# Appendix A. Richardson's solution of the reduced BCS Hamiltonian

## A.1 Premises and conventions

Electrons occupy $L$ orbital levels $j=1,\dots,L$, subject to three premises.

1. Each level carries two time-reversed states, labelled $\sigma=\pm$, with a common energy $\varepsilon_j$. The number $L$ is finite, and the $\varepsilon_j$ are real and pairwise distinct.
2. The interaction transfers a time-reversed pair from level $j$ to level $i$ with an amplitude $-g$ that is independent of $i$ and $j$. The terms with $i=j$ are included. The constant $g$ is real and nonzero, and $g>0$ means attraction.
3. The number $N_e$ of electrons is fixed.

The electron operators obey $\{c_{i\sigma},c^\dagger_{j\sigma'}\}=\delta_{ij}\delta_{\sigma\sigma'}$ and $\{c_{i\sigma},c_{j\sigma'}\}=0$, and $n_{j\sigma}=c^\dagger_{j\sigma}c_{j\sigma}$. With the pair operators

$$
b_j^\dagger=c^\dagger_{j+}c^\dagger_{j-},\qquad b_j=c_{j-}c_{j+},
\tag{A1}
$$

the premises define the reduced BCS Hamiltonian

$$
H=\sum_{j,\sigma}\varepsilon_j\,n_{j\sigma}-g\sum_{i,j}b_i^\dagger b_j .
\tag{A2}
$$

Latin indices label levels, and Greek indices will label pairs.

## A.2 Blocked levels and the pair algebra

Each pair operator contains two fermion operators, so it commutes with every operator that belongs to a different level. On one level the anticommutation relations give $b_j^\dagger b_j=n_{j+}n_{j-}$ and $b_jb_j^\dagger=(1-n_{j+})(1-n_{j-})$. Subtracting the first product from the second yields

$$
[b_i,b_j^\dagger]=\delta_{ij}\,(1-n_{j+}-n_{j-}),\qquad [b_i^\dagger,b_j^\dagger]=0,\qquad (b_j^\dagger)^2=0 ,
\tag{A3}
$$

where the last relation follows from $(c^\dagger_{j\sigma})^2=0$.

The operators $b_j$ and $b_j^\dagger$ change $n_{j+}$ and $n_{j-}$ by equal amounts. The difference $s_j=n_{j+}-n_{j-}$ therefore commutes with all pair operators, and hence with $H$. Its eigenvalue is $\pm1$ on a singly occupied level and $0$ on an empty or doubly occupied one. A singly occupied level is annihilated by $b_j$, because one of the two electrons to be removed is missing, and by $b_j^\dagger$, because one of the two states to be filled is taken. Such a level is called *blocked*: it drops out of the interaction and contributes the constant $\varepsilon_j$ to the energy.

The Hilbert space thus splits into invariant sectors, one for each set of eigenvalues $s_j$. In a given sector let $\mathcal B$ be the set of the $m$ blocked levels and $U$ the set of the $L_U=L-m$ unblocked ones. The remaining electrons form

$$
n=\frac{N_e-m}{2}
$$

pairs on $U$, where $n$ is an integer with $0\le n\le L_U$. Let $|0\rangle$ be the normalised state that contains the blocked electrons and no pairs, so that $b_j|0\rangle=0$ for all $j$. An orthonormal basis of the sector is

$$
|A\rangle=\prod_{j\in A}b_j^\dagger\,|0\rangle ,
\tag{A4}
$$

where $A$ runs over the $\binom{L_U}{n}$ subsets of $U$ with $n$ elements.

On an unblocked level $n_{j+}=n_{j-}=N_j$, where $N_j=b_j^\dagger b_j$ is the number of pairs on that level and has the eigenvalues $0$ and $1$. For $i,j\in U$, Eq. (A3) becomes

$$
[b_i,b_j^\dagger]=\delta_{ij}\,(1-2N_j),\qquad [N_i,b_j^\dagger]=\delta_{ij}\,b_j^\dagger .
\tag{A5}
$$

The second relation holds because $N_jb_j^\dagger=b_j^\dagger$ and $b_j^\dagger N_j=0$. Introduce the bare pair energies $z_j=2\varepsilon_j$ and the operators

$$
K=\sum_{j\in U}z_jN_j,\qquad S^+=\sum_{j\in U}b_j^\dagger,\qquad S^-=\sum_{j\in U}b_j .
$$

Within the sector the Hamiltonian is then

$$
H=\sum_{j\in\mathcal B}\varepsilon_j+H_U,\qquad H_U=K-g\,S^+S^- .
\tag{A6}
$$

In the basis (A4), $H_U$ has the diagonal elements $\sum_{j\in A}z_j-ng$. Its off-diagonal element is $-g$ between two sets that differ by the transfer of one pair, and zero otherwise. This matrix does not depend on the signs of the $s_j$ on the blocked levels, so each of its eigenvalues occurs for all $2^m$ choices of those signs. For $n=0$ the sector consists of $|0\rangle$, with $H_U|0\rangle=0$. From here on $n\ge1$.

## A.3 The product ansatz and two commutators

For a complex number $E$ different from all $z_j$ with $j\in U$, define

$$
B^\dagger(E)=\sum_{j\in U}\frac{b_j^\dagger}{z_j-E},\qquad
M(E)=\sum_{j\in U}\frac{N_j}{z_j-E},\qquad
f(E)=\sum_{j\in U}\frac{1}{z_j-E}.
\tag{A7}
$$

The dagger on $B^\dagger(E)$ marks a creation operator and does not conjugate $E$. Choose $n$ pairwise distinct numbers $E_1,\dots,E_n$ of this kind, called pair energies, and abbreviate $B_\alpha^\dagger=B^\dagger(E_\alpha)$. The trial state is

$$
|\Psi\rangle=\prod_{\alpha=1}^{n}B_\alpha^\dagger\,|0\rangle .
\tag{A8}
$$

By Eq. (A3) the $B_\alpha^\dagger$ commute with one another and with $S^+$, so the order of the factors is immaterial. When the product is multiplied out, every term that contains the same level twice vanishes. The component along the basis state with $A=\{j_1,\dots,j_n\}$ is therefore a sum over the permutations $P$ of $1,\dots,n$:

$$
\langle A|\Psi\rangle=\sum_{P}\prod_{\alpha=1}^{n}\frac{1}{z_{j_{P(\alpha)}}-E_\alpha}.
\tag{A9}
$$

To apply $H_U$ to $|\Psi\rangle$ we need its commutator with one factor. For the kinetic part, the second relation in Eq. (A5) and the identity $z_j/(z_j-E)=1+E/(z_j-E)$ give

$$
[K,B^\dagger(E)]=\sum_{j\in U}\frac{z_j\,b_j^\dagger}{z_j-E}=E\,B^\dagger(E)+S^+ .
\tag{A10}
$$

For the interaction, the first relation in Eq. (A5) gives

$$
[S^-,B^\dagger(E)]=\sum_{j\in U}\frac{1-2N_j}{z_j-E}=f(E)-2M(E).
\tag{A11}
$$

Since $S^+$ commutes with $B^\dagger(E)$, we have $[S^+S^-,B^\dagger(E)]=S^+[S^-,B^\dagger(E)]$. Combining Eqs. (A10) and (A11) yields the first of the two commutators on which the solution rests:

$$
[H_U,B_\alpha^\dagger]=E_\alpha B_\alpha^\dagger+S^+\bigl[\,1-g f(E_\alpha)+2g\,M(E_\alpha)\bigr].
\tag{A12}
$$

The operator $M(E_\alpha)$ annihilates $|0\rangle$, but it does not commute with the other factors of the product. From Eq. (A5),

$$
[M(E_\alpha),B_\beta^\dagger]=\sum_{j\in U}\frac{b_j^\dagger}{(z_j-E_\alpha)(z_j-E_\beta)} .
$$

For $E_\alpha\ne E_\beta$ the partial fraction decomposition

$$
\frac{1}{(z-E_\alpha)(z-E_\beta)}=\frac{1}{E_\alpha-E_\beta}\left(\frac{1}{z-E_\alpha}-\frac{1}{z-E_\beta}\right)
$$

turns this into the second commutator,

$$
[M(E_\alpha),B_\beta^\dagger]=\frac{B_\alpha^\dagger-B_\beta^\dagger}{E_\alpha-E_\beta}.
\tag{A13}
$$

Its right-hand side consists of creation operators that are already present in the ansatz. It commutes with all the $B^\dagger$, so no further commutators arise.

## A.4 Action of the Hamiltonian on the product state

Let $|\Psi_\alpha\rangle$ denote the product (A8) with the factor $B_\alpha^\dagger$ omitted, and $|\Psi_{\alpha\beta}\rangle$ the product with both $B_\alpha^\dagger$ and $B_\beta^\dagger$ omitted. These states satisfy

$$
B_\alpha^\dagger|\Psi_\alpha\rangle=|\Psi\rangle,\qquad
B_\alpha^\dagger|\Psi_{\alpha\beta}\rangle=|\Psi_\beta\rangle,\qquad
B_\beta^\dagger|\Psi_{\alpha\beta}\rangle=|\Psi_\alpha\rangle .
\tag{A14}
$$

Move $H_U$ to the right through the product, one factor at a time. The term in which it reaches $|0\rangle$ vanishes, and each factor passed leaves a commutator:

$$
H_U|\Psi\rangle=\sum_{\alpha=1}^{n}\Bigl(\prod_{\gamma<\alpha}B_\gamma^\dagger\Bigr)\,[H_U,B_\alpha^\dagger]\,\Bigl(\prod_{\beta>\alpha}B_\beta^\dagger\Bigr)|0\rangle .
\tag{A15}
$$

Now insert Eq. (A12). Its first term restores the missing factor and gives $E_\alpha|\Psi\rangle$. In the other terms $S^+$ can be moved to the far left, and $1-gf(E_\alpha)$ is a number. Thus

$$
H_U|\Psi\rangle=\Bigl(\sum_\alpha E_\alpha\Bigr)|\Psi\rangle+\sum_\alpha\bigl[1-gf(E_\alpha)\bigr]S^+|\Psi_\alpha\rangle+2g\,S^+|X\rangle ,
\tag{A16}
$$

with

$$
|X\rangle=\sum_\alpha\Bigl(\prod_{\gamma<\alpha}B_\gamma^\dagger\Bigr)M(E_\alpha)\Bigl(\prod_{\beta>\alpha}B_\beta^\dagger\Bigr)|0\rangle .
$$

In $|X\rangle$, move $M(E_\alpha)$ to the right until it annihilates $|0\rangle$. Each factor $B_\beta^\dagger$ with $\beta>\alpha$ is replaced in turn by the commutator (A13), which can then be taken to the left of the remaining factors. With Eq. (A14),

$$
|X\rangle=\sum_{\alpha<\beta}\frac{B_\alpha^\dagger-B_\beta^\dagger}{E_\alpha-E_\beta}\,|\Psi_{\alpha\beta}\rangle
=\sum_{\alpha<\beta}\left(\frac{|\Psi_\alpha\rangle}{E_\beta-E_\alpha}+\frac{|\Psi_\beta\rangle}{E_\alpha-E_\beta}\right).
$$

Exchanging the names $\alpha$ and $\beta$ in the second term turns it into the first term, summed over $\beta<\alpha$. The two ranges together cover all $\beta\neq\alpha$:

$$
|X\rangle=\sum_\alpha\Bigl(\sum_{\beta\ne\alpha}\frac{1}{E_\beta-E_\alpha}\Bigr)|\Psi_\alpha\rangle .
\tag{A17}
$$

The last two terms of Eq. (A16) are therefore combinations of the same $n$ vectors $S^+|\Psi_\alpha\rangle$. Collecting their coefficients gives

$$
H_U|\Psi\rangle=\Bigl(\sum_\alpha E_\alpha\Bigr)|\Psi\rangle+\sum_\alpha R_\alpha\,S^+|\Psi_\alpha\rangle ,
\tag{A18}
$$

$$
R_\alpha=1-g f(E_\alpha)+\sum_{\beta\ne\alpha}\frac{2g}{E_\beta-E_\alpha}.
\tag{A19}
$$

Equation (A18) is an identity for any admissible choice of the pair energies.

## A.5 Richardson's equations

The second sum in Eq. (A18) vanishes if all $n$ coefficients $R_\alpha$ are zero. After division by $g$, these conditions are Richardson's equations:

$$
\boxed{\;\frac1g=\sum_{j\in U}\frac{1}{2\varepsilon_j-E_\alpha}-\sum_{\beta\ne\alpha}\frac{2}{E_\beta-E_\alpha},\qquad \alpha=1,\dots,n.\;}
\tag{A20}
$$

Suppose that $E_1,\dots,E_n$ solve Eq. (A20), are pairwise distinct and differ from every $2\varepsilon_j$ with $j\in U$. Then the product (A8), provided it is not the zero vector, is an eigenstate of $H$. By Eq. (A6) its energy is

$$
\boxed{\;\mathcal E=\sum_{\alpha=1}^{n}E_\alpha+\sum_{j\in\mathcal B}\varepsilon_j .\;}
\tag{A21}
$$

The derivation used the premises of Section A.1 and placed no restriction on the size of $g$. It replaces an eigenvalue problem of dimension $\binom{L_U}{n}$ by $n$ coupled algebraic equations. Blocked levels enter in two ways: their energies are added in Eq. (A21), and their poles are absent from the level sum in Eq. (A20).

For one pair, Eq. (A20) reduces to $f(E)=1/g$. On the real axis $f'(E)=\sum_{j\in U}(z_j-E)^{-2}$ is positive. Between neighbouring poles $f$ rises from $-\infty$ to $+\infty$, and below the lowest pole it rises from $0$ to $+\infty$. For $g>0$ there is consequently one root in each of the $L_U-1$ intervals between poles and one root below the lowest $z_j$. These $L_U$ roots exhaust the one-pair sector.

For several pairs, the equations are coupled by the sum over $\beta$. That sum came from $M(E)$, which in turn came from the term $-2N_j$ in Eq. (A5). The coupling between the pair energies is thus the consequence of the Pauli principle, which forbids two pairs on one level.

## A.6 Existence and completeness of the solutions

It remains to show that Eq. (A20) has solutions with nonzero product states, and that there are enough of them to span the sector. Choose a set $A=\{j_1,\dots,j_n\}\subset U$, write $\zeta_\alpha=z_{j_\alpha}$, and substitute

$$
E_\alpha=\zeta_\alpha-g\,u_\alpha .
$$

The term $j=j_\alpha$ of $gf(E_\alpha)$ becomes $1/u_\alpha$, so that

$$
R_\alpha=1-\frac{1}{u_\alpha}-\sum_{j\in U,\;j\ne j_\alpha}\frac{g}{z_j-\zeta_\alpha+gu_\alpha}+\sum_{\beta\ne\alpha}\frac{2g}{\zeta_\beta-\zeta_\alpha-g(u_\beta-u_\alpha)} .
\tag{A22}
$$

Because the levels are distinct, these functions are analytic near $g=0$, $u_1=\dots=u_n=1$. They vanish at that point, and their Jacobian matrix $\partial R_\alpha/\partial u_\beta$ there is the unit matrix. By the analytic implicit function theorem there is, for sufficiently small $|g|$, a unique analytic solution $u_\alpha(g)$ with $u_\alpha(0)=1$.

Setting $R_\alpha=0$ to first order in $g$ gives $u_\alpha=1+g\,\kappa_\alpha+O(g^2)$. Each occupied level $\beta\neq\alpha$ appears once in the first sum of Eq. (A22) and twice, with the opposite sign, in the second. Hence

$$
\kappa_\alpha=\sum_{j\in U\setminus A}\frac{1}{z_j-\zeta_\alpha}-\sum_{\beta\ne\alpha}\frac{1}{\zeta_\beta-\zeta_\alpha}.
\tag{A23}
$$

The terms of the last sum are antisymmetric in $\alpha$ and $\beta$ and cancel when summed over $\alpha$. The energy (A21) of this branch is therefore

$$
\mathcal E=\sum_{j\in\mathcal B}\varepsilon_j+\sum_{i\in A}z_i-ng-g^2\sum_{i\in A}\;\sum_{j\in U\setminus A}\frac{1}{z_j-z_i}+O(g^3).
\tag{A24}
$$

As $g\to0$, the operator $gu_\alpha B_\alpha^\dagger$ tends to $b^\dagger_{j_\alpha}$, because the coefficient of that term equals one and all other coefficients are of order $g$. The rescaled state $\bigl(\prod_\alpha gu_\alpha\bigr)|\Psi\rangle$ thus tends to $|A\rangle$. Carry out this construction for each of the $\binom{L_U}{n}$ sets $A$, and let $W(g)$ be the determinant of the components of the rescaled states in the basis (A4). Then $W(g)\to1$. For small nonzero $|g|$ the product states are consequently nonzero and form a basis of the sector.

The result extends beyond small $g$. After their denominators are cleared, the equations $R_\alpha=0$ are polynomial in $g$ and the $u_\alpha$, and a solution branch of a polynomial system with nonsingular Jacobian is an algebraic function of $g$. Algebraic functions have finitely many poles and branch points. The solutions can therefore be continued along paths in the complex $g$ plane that avoid these points, and the identities $R_\alpha=0$ persist under the continuation. The differences $E_\alpha-E_\beta$ and $E_\alpha-z_j$ and the determinant $W$ are also algebraic in $g$. None of them vanishes identically, so each has finitely many zeros.

It follows that, for all but finitely many values of $g$, the solutions of Eq. (A20) supply a complete set of eigenstates in every sector. The eigenvalues of a finite matrix depend continuously on its elements, so the spectrum at an exceptional value of $g$ is the limit of the energies (A21) at neighbouring values.

## A.7 Complex pair energies

Since $H$ is Hermitian, the sum of the pair energies of an eigenstate is real. The individual $E_\alpha$ can be complex, as the case of two pairs on two levels shows. Take $z_1=-\delta$ and $z_2=\delta$ with $\delta>0$, so that $f(E)=2E/(\delta^2-E^2)$. The solution is

$$
E_{1,2}=-g\mp r,\qquad r=\sqrt{\delta^2-g^2}.
\tag{A25}
$$

To verify it, note that $\delta^2-E_2^2=2gr$, which gives $f(E_2)=1/g-1/r$. The coupling term is $-2/(E_1-E_2)=1/r$, and the two add up to $1/g$, as Eq. (A20) requires. The equation for $E_1$ follows from $r\to-r$.

For $0<g<\delta$ both pair energies are real. At $g=\delta$ they meet each other at the pole $z_1$, so this coupling is one of the exceptional values of Section A.6. For $g>\delta$ they are complex conjugates. Their sum is $-2g$ throughout, which equals the single matrix element of $H_U$ in this one-dimensional sector. Equation (A9) gives the amplitude

$$
\langle A|\Psi\rangle=-\frac{1}{2r(r+\delta)}-\frac{1}{2r(r-\delta)}=\frac{1}{g^2}.
$$

Both the energy and the state are thus smooth at $g=\delta$, although individual terms of Eq. (A20) diverge there.

## A.8 Numerical illustration: a model tin nanoparticle

We represent a tin nanoparticle of diameter $D$ = 3 nm by a spherical model grain with equally spaced levels. Its parameters are assumed, and the results are those of the model. The assumed density of states per spin direction and unit volume is $\rho$ = 15 eV⁻¹ nm⁻³. The assumed dimensionless coupling is $\lambda=g/d$ = 0.25, where $d$ is the level spacing. The interaction acts on the levels within an assumed cutoff of 15 meV on either side of the Fermi energy. The Fermi energy is the zero of energy and is taken to lie midway between two levels. Levels outside this window stay full or empty and are left out of the energy.

The level spacing is

$$
d=\frac{6}{\pi D^3\rho},
$$

which gives $d$ = 4.72 meV and $g$ = 1.18 meV. The window then contains six levels,

$$
\varepsilon_j=\left(j-\tfrac72\right)d,\qquad z_j=(2j-7)\,d,\qquad j=1,\dots,6,
$$

and at half filling it holds $N_e=6$ electrons. We compare two sectors. In the *paired* sector no level is blocked, and three pairs move on six levels. In the *broken-pair* sector levels 3 and 4, next to the Fermi energy, are blocked, and two pairs move on levels 1, 2, 5 and 6. The blocked energies add up to $\varepsilon_3+\varepsilon_4=0$.

In each sector we take $A$ to be the $n$ lowest unblocked levels and start from $E_\alpha=\zeta_\alpha-g$. Each of the equations (A20) is solved in turn for its own pair energy in the interval $\zeta_\alpha-d<E_\alpha<\zeta_\alpha$, with the other pair energies held at their latest values, and the cycle is repeated to convergence. The table lists the resulting real roots and the energy (A21). It also gives the lowest eigenvalue found by diagonalising the matrix of Section A.2, whose dimension is $\binom63$ in the paired sector and $\binom42$ in the broken-pair sector.

| Quantity (meV) | Paired sector | Broken-pair sector |
|---|---|---|
| $E_1$ | -24.631 | -24.657 |
| $E_2$ | -15.433 | -15.589 |
| $E_3$ | -6.593 | none |
| $\mathcal E$ from Eq. (A21) | -46.658 | -40.246 |
| Lowest eigenvalue of the matrix | -46.658 | -40.246 |
| $\mathcal E$ to second order, Eq. (A24) | -46.523 | -40.236 |
| $\mathcal E$ at $g=0$ | -42.441 | -37.726 |

The sums of the pair energies agree with the lowest eigenvalues, so these solutions are the ground states of their sectors.

In the paired sector, the filled Fermi sea $|F\rangle$, with pairs on levels 1, 2 and 3, has the energy expectation value $-9d-3g$. The ground state lies 0.679 meV below this value, of which the second-order term of Eq. (A24) accounts for 0.545 meV. The amplitudes (A9) give the Fermi sea the weight $|\langle F|\Psi\rangle|^2/\langle\Psi|\Psi\rangle$ = 0.954 in the ground state. The remaining weight belongs to configurations with at least one pair above the Fermi energy.

The energy needed to break a pair and leave its electrons on levels 3 and 4 is the difference between the two values of $\mathcal E$. Without interaction it equals $d$. The first-order term of Eq. (A24) raises it to $d+g$ = 5.89 meV, because the broken-pair sector has one pair fewer. Richardson's equations, which also contain the loss of pair scattering through the two blocked levels, give the larger value 6.41 meV, or 1.36 times the level spacing of the model grain.

How far does the expansion in $g$ describe this pair-breaking energy? The figure shows the exact value, the difference between the lowest eigenvalues of the two sectors, and the first- and second-order results of Eq. (A24) as functions of $\lambda$, for the same six levels with $d$ = 4.72 meV held fixed. At the assumed $\lambda$ = 0.25 the second-order result is still close to the exact one, but at stronger coupling both approximations fall increasingly short of it.

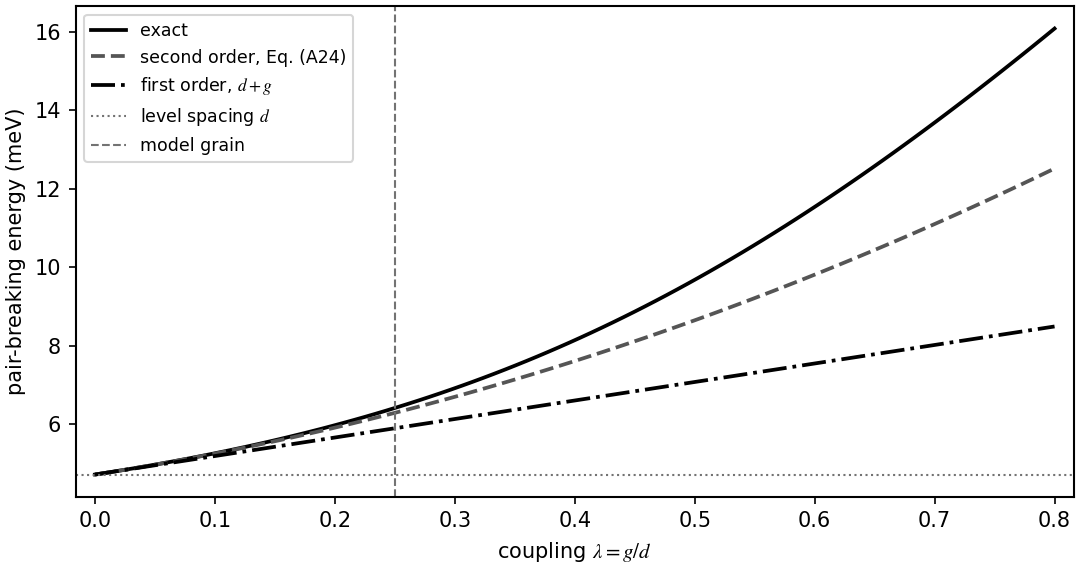

